# A strain pulse crossing a millimetre of silicon: the Airy front and the sound cone

## Problem

A plane longitudinal strain pulse runs along [100] through a silicon crystal. Each (100) atomic plane is one rigid mass. Neighbouring planes are joined by linear springs, there is no damping, and the crystal is unbounded in both directions. The planes have spacing $a$. Gap $n$ lies between planes $n$ and $n+1$, and its strain is

$$\varepsilon_n=\frac{u_{n+1}-u_n}{a},$$

where $u_n$ is the displacement of plane $n$ from equilibrium. All planes are at rest at $t=0$.

Data:

- elastic constant $C_{11}$ = 165.64 GPa (compiled value, Oses 2018, temperature not stated)
- atomic mass $m$ = 28.09 amu
- cubic cell edge $A$ = 0.54 nm, an assumed model parameter; the diamond cell holds 8 atoms in 4 equally spaced (100) planes
- detector at gap $N$ = 7400000, counted from the centre of the pulse at gap 0

Find:

1. the sound speed $c$, the maximum frequency $\omega_m$, and the time $t_0$ at which the sound cone reaches the detector;
2. for an initial strain $\varepsilon_0$ in gap 0 alone, the delay of the first strain maximum after $t_0$, its height and its full width at half maximum in time;
3. the peak strain at the detector for a Gaussian initial pulse of peak $\varepsilon_p$ = 0.01 % and rms width $w$ = 5 nm;
4. for the single-gap pulse, an upper bound on the strain at time $t_0$ in the gap that lies $M$ = 740 gaps beyond the detector;
5. for the single-gap pulse, the strain amplitude and the local wavelength halfway to the detector at time $t_0$.

## Solution, as margin comments

### Comment 1. On "the chain has sound speed $c=a\omega_m/2$"

The spring constant follows from the elastic constant. Let $\kappa$ be the spring constant per unit area between neighbouring planes. A uniform strain $\varepsilon$ changes each gap by $a\varepsilon$ and gives the stress $\kappa a\varepsilon$. Setting this equal to $C_{11}\varepsilon$ gives $\kappa=C_{11}/a$. The mass per unit area of a plane is $\rho a$, with density $\rho=8m/A^3$ and spacing $a=A/4$. Newton's law for plane $n$ reads

$$\ddot u_n=\frac{\omega_m^2}{4}\,(u_{n+1}+u_{n-1}-2u_n),\qquad \omega_m=2\sqrt{\frac{\kappa}{\rho a}}=\frac{2}{a}\sqrt{\frac{C_{11}}{\rho}} .$$

A wave $e^{i(kna-\omega t)}$ gives $\omega=\omega_m|\sin(ka/2)|$. Its slope at small positive $k$ is $c=a\omega_m/2=\sqrt{C_{11}/\rho}$.

With the data:

- $a$ = 0.135 nm and $\rho$ = 2370 kg/m³
- $c$ = 8360 m/s
- $\omega_m$ = 124 rad/ps
- detector distance $L=Na$ = 0.999 mm
- $t_0=L/c$ = 119 ns

This answers part 1. Since $A$ is assumed, these values and those below belong to the model chain.

### Comment 2. On "the solution is $J_{2n}(\omega_m t)$"

The equation of motion is linear with the same coefficients for every $n$. Subtracting the equation for $u_n$ from that for $u_{n+1}$ therefore gives the same equation for $\varepsilon_n$. A kernel found for strain also serves for displacement, if the initial displacement is confined to one plane and all velocities vanish.

Put $\tau=\omega_m t$ and $\theta=ka/2$. A unit strain in gap 0 contains all wave numbers of the zone with equal weight. Starting from rest, each evolves as $\cos\omega t$, so

$$\frac{\varepsilon_n}{\varepsilon_0}=\frac1\pi\int_{-\pi/2}^{\pi/2}\cos(2n\theta)\cos(\tau\sin\theta)\,d\theta .$$

The integrand has period $\pi$, so the range may be moved to $0\le\theta\le\pi$. There the product $\sin(2n\theta)\sin(\tau\sin\theta)$ is odd about $\pi/2$ and may be added at no cost:

$$\frac{\varepsilon_n}{\varepsilon_0}=\frac1\pi\int_0^\pi\cos(2n\theta-\tau\sin\theta)\,d\theta=J_{2n}(\tau).$$

The order is $2n$ because the phase advance per gap is $ka=2\theta$, while the frequency depends on $\theta$ itself.

### Comment 3. On "near $na=ct$ the Bessel function becomes an Airy function"

The phase in the last integral has the derivative $2n-\tau\cos\theta$. Near the cone $2n\approx\tau$, and this derivative is small at small $\theta$ alone. Elsewhere the integrand oscillates rapidly and cancels. At small $\theta$

$$2n\theta-\tau\sin\theta=(2n-\tau)\,\theta+\frac{\tau\theta^3}{6}-\frac{\tau\theta^5}{120}+\dots$$

The substitution $p=(\tau/2)^{1/3}\theta$ turns the cubic term into $p^3/3$. The quintic term becomes $-(\tau/2)^{-2/3}p^5/60$, which tends to zero at fixed $p$ as $\tau$ grows. The upper limit in $p$ tends to infinity, and

$$J_{2n}(\tau)\approx\left(\frac{\tau}{2}\right)^{-1/3}\frac1\pi\int_0^\infty\cos\left(\frac{p^3}{3}+zp\right)dp .$$

The integral divided by $\pi$ is $\mathrm{Ai}(z)$. At fixed $z$, replacing $\tau/2$ by $n$ in the scale factors changes them by a relative amount of order $n^{-2/3}$. Hence

$$\boxed{\,J_{2n}(\omega_m t)\approx n^{-1/3}\,\mathrm{Ai}(z),\qquad z=\frac{2n-\omega_m t}{n^{1/3}}\,}$$

for large $n$ at fixed $z$. Positive $z$ means that the cone has not yet arrived.

The rising front and the first maximum nearly coincide with the Airy form even at small $n$, while the later oscillations lag behind it, less so at the larger $n$. The curves show the scaled strain $n^{1/3}J_{2n}(\omega_m t)$ at the fixed gaps $n$ = 5 and $n$ = 50, together with $\mathrm{Ai}(z)$, against $-z$, so that time runs to the right.

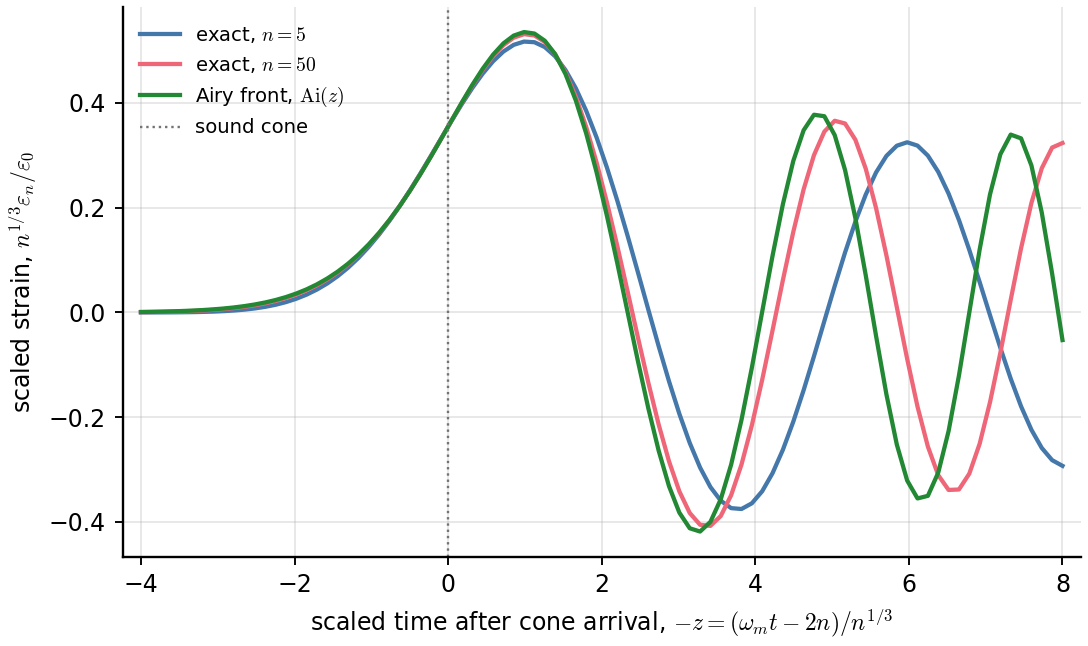

### Comment 4. On "the front broadens as $t^{1/3}$ and decays as $t^{-1/3}$"

One unit of $z$ is a time $n^{1/3}/\omega_m$ at a fixed gap, or a length $an^{1/3}/2$ at a fixed time. At the front $n\approx\omega_m t/2$, so both grow as $t^{1/3}$ while the height falls as $t^{-1/3}$. An eightfold distance doubles the width and halves the height.

The length can be checked from the dispersion relation. For small positive $k$

$$\omega=ck-\gamma k^3+\dots,\qquad \gamma=\frac{ca^2}{24}.$$

A cubic phase $\gamma k^3t$ takes the form $p^3/3$ when $k$ is measured in units of $(3\gamma t)^{-1/3}$. With $ct=na$ the corresponding length is $(3\gamma t)^{1/3}=(na^3/8)^{1/3}=an^{1/3}/2$, as before.

At the detector $N^{1/3}$ = 195. One unit of $z$ is 1.57 ps in time and 13.2 nm in length.

### Comment 5. On "the pulse arrives at $t=L/c$"

The time $t_0$ corresponds to $z=0$, which is a point on the rising side of the front. The first maximum seen at a fixed gap is the maximum of $\mathrm{Ai}$ with the largest $z$. It lies at $z_1$ = −1.019, where $\mathrm{Ai}(z_1)$ = 0.5357. At $t_0$ the strain has reached the fraction $\mathrm{Ai}(0)/\mathrm{Ai}(z_1)$ = 0.663 of this maximum.

Since $t-t_0=-zN^{1/3}/\omega_m$, the delay is

$$\Delta t=\frac{|z_1|\,N^{1/3}}{\omega_m},$$

which is 1.60 ps.

The half-height points of the first lobe are $z$ = 0.345 on the early side and $z$ = −1.93 on the late side. Their separation times $N^{1/3}/\omega_m$ gives a full width at half maximum of 3.58 ps.

The height is $\varepsilon_0N^{-1/3}\mathrm{Ai}(z_1)$, or 0.00275 $\varepsilon_0$. This completes part 2.

### Comment 6. On "a pulse of finite width is a superposition"

The initial strain is $\varepsilon_j(0)=\varepsilon_p\exp[-j^2a^2/(2w^2)]$. By linearity

$$\varepsilon_N(t)=\sum_j\varepsilon_j(0)\,J_{2(N-j)}(\omega_m t).$$

Moving the source by $j$ gaps changes $z$ by $-2j/N^{1/3}$, for $|j|\ll N$. The rms width of the pulse in units of $z$ is therefore

$$s=\frac{2w}{aN^{1/3}} .$$

With $w\gg a$ the sum becomes an integral, which is an Airy function averaged over a normalised Gaussian and multiplied by the Gaussian's area:

$$\varepsilon_N=\varepsilon_p\,\sqrt{2\pi}\,\frac{s}{2}\,G(z),\qquad G(z)=\int_{-\infty}^{\infty}\frac{e^{-y^2/(2s^2)}}{s\sqrt{2\pi}}\,\mathrm{Ai}(z-y)\,dy .$$

To evaluate $G$, write $\mathrm{Ai}(z)=\frac{1}{2\pi}\int e^{i(p^3/3+zp)}dp$ over the real line. The average multiplies the integrand by $e^{-s^2p^2/2}$. Shifting the path by $p=q-is^2/2$ removes the quadratic term and leaves

$$G(z)=\exp\left(\frac{s^2z}{2}+\frac{s^6}{12}\right)\mathrm{Ai}\left(z+\frac{s^4}{4}\right).$$

Here $w/a$ = 37.0 and $s$ = 0.380. The largest value of $G$ is 0.499, at $z$ = −0.951. The peak strain at the detector is

$$\varepsilon_{\max}=\varepsilon_p\,\sqrt{2\pi}\,\frac{s}{2}\,G_{\max},$$

which is 0.00238 %, or 0.238 of the initial peak.

A wave equation without dispersion would split the resting pulse into two halves of unchanged shape. The detector would then see 0.00500 %. The smaller result in the chain comes from the cubic term of the dispersion relation. This answers part 3.

### Comment 7. On "outside the cone $|\varepsilon_n|\le\varepsilon_0(\omega_m t/2)^{2n}/(2n)!$"

The bound follows from Poisson's integral,

$$J_{2n}(\tau)=\frac{(\tau/2)^{2n}}{\sqrt\pi\,\Gamma(2n+\frac12)}\int_{-1}^{1}(1-y^2)^{2n-1/2}\cos(\tau y)\,dy ,$$

by replacing the cosine with 1. The remaining integral is $\sqrt\pi\,\Gamma(2n+\frac12)/(2n)!$.

The bound is true at all times, but it does not by itself establish a cone of speed $c$. Since $(2n)!\ge(2n/\mathrm e)^{2n}$, it is at most $[\mathrm e\,\omega_m t/(4n)]^{2n}$. This decays at fixed $na/t$ if $na/t>(\mathrm e/2)c$. For large $n$, Stirling's formula turns the bound into $[\mathrm e\,\omega_m t/(4n)]^{2n}/\sqrt{4\pi n}$, which grows exponentially with $n$ at any fixed speed $na/t$ between $c$ and $(\mathrm e/2)c$. In part 4 the base-ten logarithm of the bound on $\varepsilon/\varepsilon_0$ is 1.97 × 10⁶, so this bound gives no useful limit there.

### Comment 8. On "the strain beyond the cone is exponentially small"

A shifted path of integration closes the gap. For integer $n$

$$J_{2n}(\tau)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{i(\tau\sin\theta-2n\theta)}d\theta .$$

The integrand is analytic and has period $2\pi$, so $\theta$ may be replaced by $\theta-i\alpha$ with real $\alpha>0$. Its modulus becomes $\exp(\tau\cos\theta\sinh\alpha-2n\alpha)$, which is at most $\exp(\tau\sinh\alpha-2n\alpha)$. The best choice of $\alpha$ satisfies $\tau\cosh\alpha=2n$ and exists for $2n>\tau$. Thus

$$|\varepsilon_n|\le\varepsilon_0\,e^{-2n(\alpha-\tanh\alpha)},\qquad \cosh\alpha=\frac{2n}{\omega_m t}=\frac{na}{ct}.$$

At any fixed speed $na/t>c$, $\alpha$ is a positive constant and the bound decays exponentially in time. The cone therefore has speed $c$. It is not a sharp edge: for small positive $t$ the first term of the Bessel series, $(\omega_m t/2)^{2n}/(2n)!$, is already positive at every gap.

For part 4, $n=N+M$ and $\omega_m t_0=2N$. The point lies 99.9 nm beyond the cone, and $\cosh\alpha=1+M/N$ gives $\alpha$ = 0.0141. The exponent $2n(\alpha-\tanh\alpha)$ is 14.0, so

$|\varepsilon_{N+M}(t_0)|\le$ 8.71 × 10⁻⁷ $\varepsilon_0$.

For small $\alpha$ the exponent tends to $2n\alpha^3/3$, with $\alpha^2\approx2M/N$. This equals $\frac23z^{3/2}$ with $z=2M/N^{1/3}$, the exponent in the decay of $\mathrm{Ai}(z)$ at large positive $z$. The bound and the Airy front thus agree in their leading exponential.

### Comment 9. On "inside the cone the decay is $t^{-1/2}$"

For $0<2n<\tau$ the phase $2n\theta-\tau\sin\theta$ is stationary at $\theta_0$, where

$$\cos\theta_0=\frac{2n}{\tau}=\frac{na}{ct}.$$

The group velocity is $v_g=d\omega/dk=c\cos(ka/2)$. The condition therefore says $v_g=na/t$: each gap receives the wave number whose group velocity carries it there in time $t$. The second derivative of the phase is $\tau\sin\theta_0$. The Gaussian integral about $\theta_0$ gives

$$\frac{\varepsilon_n}{\varepsilon_0}\approx\sqrt{\frac{2}{\pi\,\omega_m t\,\sin\theta_0}}\;\cos\left(\omega_m t\sin\theta_0-2n\theta_0-\frac{\pi}{4}\right)$$

for large $t$ at fixed $na/t$ between 0 and $c$. At such a fixed speed $\theta_0$ is constant, and the amplitude falls as $t^{-1/2}$.

For part 5, $n=N/2$ and $\omega_m t_0=2N$. Then $\cos\theta_0=1/2$, $\theta_0=\pi/3$ and $k=2\theta_0/a=2\pi/(3a)$. The local wavelength is $3a$ = 0.405 nm. The amplitude is 2.23 × 10⁻⁴ $\varepsilon_0$, and the first maximum at the detector is higher by a factor of 12.3.

### Comment 10. On the change from $t^{-1/2}$ to $t^{-1/3}$

As $na/t$ approaches $c$, $\theta_0$ tends to zero and so does the second derivative $\tau\sin\theta_0$. The stationary-phase amplitude then diverges, and the cubic term must be kept. That is the Airy calculation of Comment 3.

The two forms join behind the front. With $\tau\sin\theta_0=\sqrt{\tau^2-4n^2}\approx\sqrt{4n(\tau-2n)}$, the stationary-phase amplitude becomes

$$\frac{1}{\sqrt\pi\,[n(\tau-2n)]^{1/4}} .$$

For large negative $z$ the envelope of $\mathrm{Ai}(z)$ is $\pi^{-1/2}|z|^{-1/4}$. Multiplying it by $n^{-1/3}$ and inserting $|z|=(\tau-2n)/n^{1/3}$ gives the same expression.

## Results

| Quantity | Value |
|---|---|
| Cone arrival $t_0$ | 119 ns |
| Single-gap pulse: delay of first maximum | 1.60 ps |
| Single-gap pulse: full width at half maximum | 3.58 ps |
| Single-gap pulse: first maximum | 0.00275 $\varepsilon_0$ |
| Gaussian pulse: peak strain at detector | 0.00238 % |
| Single-gap pulse: bound 740 gaps beyond the cone | 8.71 × 10⁻⁷ $\varepsilon_0$ |
| Single-gap pulse: amplitude halfway to detector | 2.23 × 10⁻⁴ $\varepsilon_0$ |